# Kick one partner, shake the pair

An exciton is an electron bound to a hole, the vacancy left in a filled band. A lattice vibration (phonon) of wavevector $q$ can kick either partner, with strength $g_c$ for the electron and $g_v$ for the hole. The curves come from a hydrogen-like model with constant strengths. The pair has Bohr radius $a$ and stays in its lowest internal state, 1s.

## Panel (a): one curve, stretched

**Blue curve, at $qa=1.5$.** Read the height and divide by the starting height, 4. Now read the black curve at $qa=6$: it has kept the same fraction. A kick to one partner disturbs the internal motion in proportion to the *other* partner's mass. Here the hole is four times heavier, so the hole term needs four times the $q$ to fade equally.

**The two black dots.** The total scattering amplitude is the electron term minus the hole term. At each dot it is zero: both partners are kicked, yet the pair does not scatter.

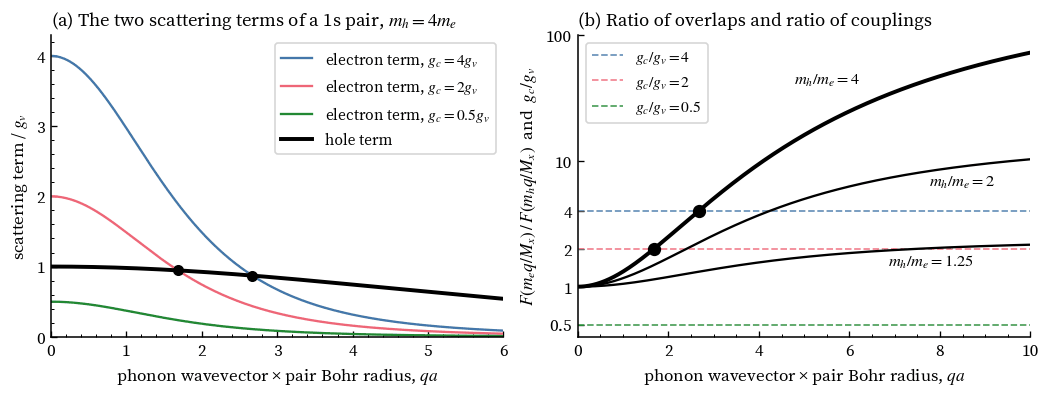

## Panel (b): where can silence occur?

**Lowest black curve, right-hand side.** Cancellation needs a black curve to meet a dashed line. This curve crosses the red line late and is already flattening. At large $q$ each term fades as (mass of the other partner × $q$)$^{-4}$, so the ratio levels off at

$$\left(\frac{m_h}{m_e}\right)^4 = 1.25^4 \approx 2.4.$$

Extend the axis as far as you like: this curve will never reach the blue line.

**The gap between the lower two curves.** Pencil in a new pair with $m_h/m_e=1.5$. Its ceiling is $1.5^4\approx5.1$, so it must cross the blue line somewhere. To find where, use the curves' formula:

$$\left[\frac{1+(0.6\,qa)^2/4}{1+(0.4\,qa)^2/4}\right]^2=4.$$

The bracket must equal 2. Solve for $qa$, then mark your point on the blue line. Which edge of the panel does it touch?